# Three field directions for one donor pair

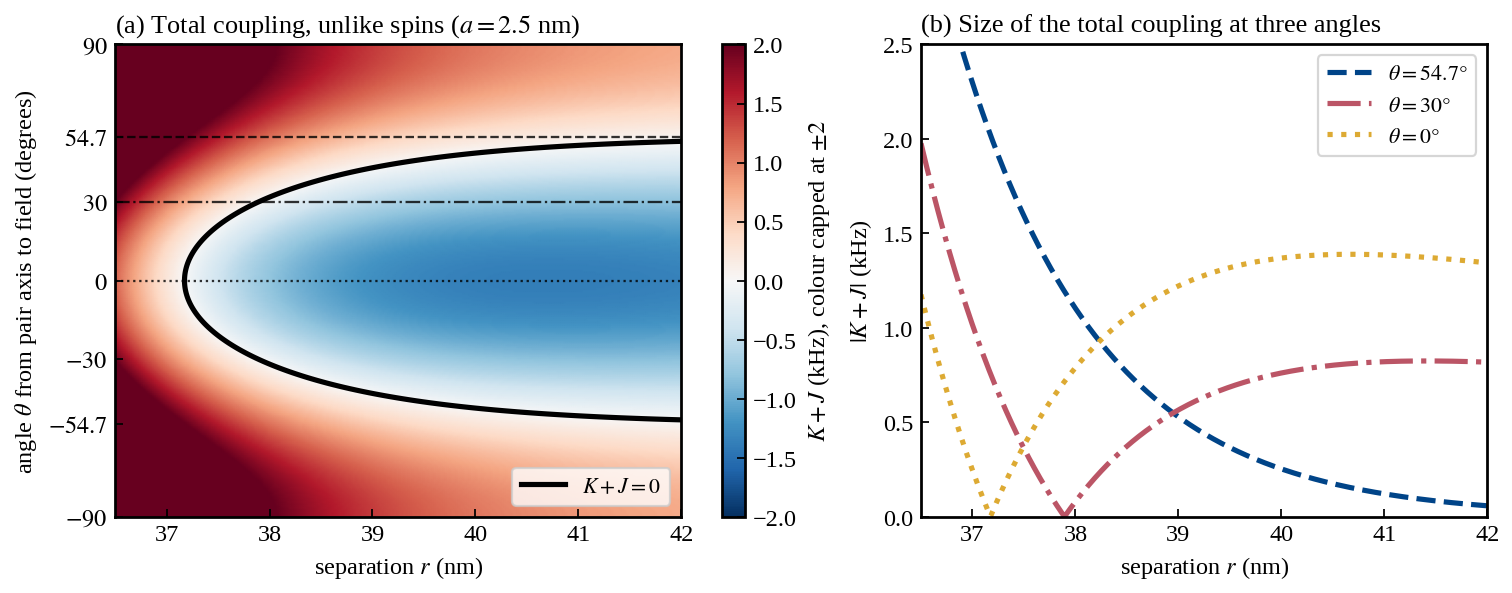

**Nazlı:** We want two donor electrons in silicon to stop disturbing each other, and all we can turn is the magnetic field. Panel (b) picks the setting for us: 54.7°. The dashed curve only falls as the pair moves apart, while the other two touch zero and climb again.

**Tevita:** I read the opposite advice. The dashed curve never touches zero in this range, and the other two do. I'd choose one of those, preferably 0°, with the field along the line joining the donors.

**Nazlı:** At 0° the dotted curve is the highest of the three over the whole right half of the panel.

**Tevita:** And at the left edge it's the lowest. So follow the lowest curve from left to right, whichever it is. You start on dotted, change to dash-dotted at one crossing, and change to dashed at another. Each setting wins one stretch, so neither of us had the answer for every pair.

**Nazlı:** Agreed, the crossings settle it. But why should 30° get a stretch of its own?

## What each angle subtracts

**Tevita:** Two couplings add here. Exchange, $J$, is positive and ignores the field direction. The dipolar part is $K=\nu_D(1-3\cos^2\theta)$, where $\nu_D$ sets its strength and falls as $1/r^3$. The simple sum $K+J$ holds because these are unlike spins: their frequencies differ by far more than either coupling.

**Nazlı:** At 54.7° $K$ vanishes, so the dashed curve is $J$ alone. At 30° $K=-1.25\,\nu_D$, and at 0° it is $-2\,\nu_D$.

**Tevita:** So the three settings subtract 0, 1.25 or 2 units of $\nu_D$ from the exchange. The best one subtracts the amount closest to $J$.

**Nazlı:** Then the changeovers lie halfway between those amounts: at $J/\nu_D=0.625$ and at $1.625$. The magic angle loses to 30° while exchange is still the weaker of the two, measured against $\nu_D$.

**Tevita:** We can test this picture where dashed meets dotted. Equal sizes there mean $J=2\nu_D-J$, so $J=\nu_D$, and the height of the crossing is $\nu_D$ itself. I read about 0.93 kHz at 38.2 nm.

**Nazlı:** Point dipoles give 0.415 kHz at 50 nm. Scaled inward, that's $0.415\times(50/38.2)^3\approx0.93$ kHz. It fits.

## Which error can you afford?

**Nazlı:** Suppose a pair sits exactly at a null. Are all nulls equally good?

**Tevita:** Look at the black contour in panel (a). At its leftmost point it runs vertically. A small tilt of the field away from 0° costs nothing to first order there, but a small change in separation moves you straight off the line.

**Nazlı:** And at the right edge it runs almost horizontally, close to 54.7°. There the separation hardly matters, and the angle has to be right. So 0° forgives a misaligned field, and the magic angle forgives a poorly known distance, provided the pair is far enough apart.

**Tevita:** What about pairs to the left of the contour?

**Nazlı:** Go up any vertical line there: it's red all the way, so no field direction gives zero. Exchange exceeds $2\nu_D$, the most that the dipolar part can take away. The palest point on that line is still at 0°, so your setting remains the best available.

**Tevita:** Would you set a real pair by the nanometre scale on this axis?

**Nazlı:** No. The exchange comes from a hydrogen-like estimate with a decay length of 2.5 nm, and it leaves out silicon's valley structure. Shorten that length to 2.1 nm and the point where $J=\nu_D$ moves in to about 32 nm. I'd carry over the ratios instead: 54.7° for $J$ below $0.625\,\nu_D$, 0° above $1.625\,\nu_D$, and 30° in between.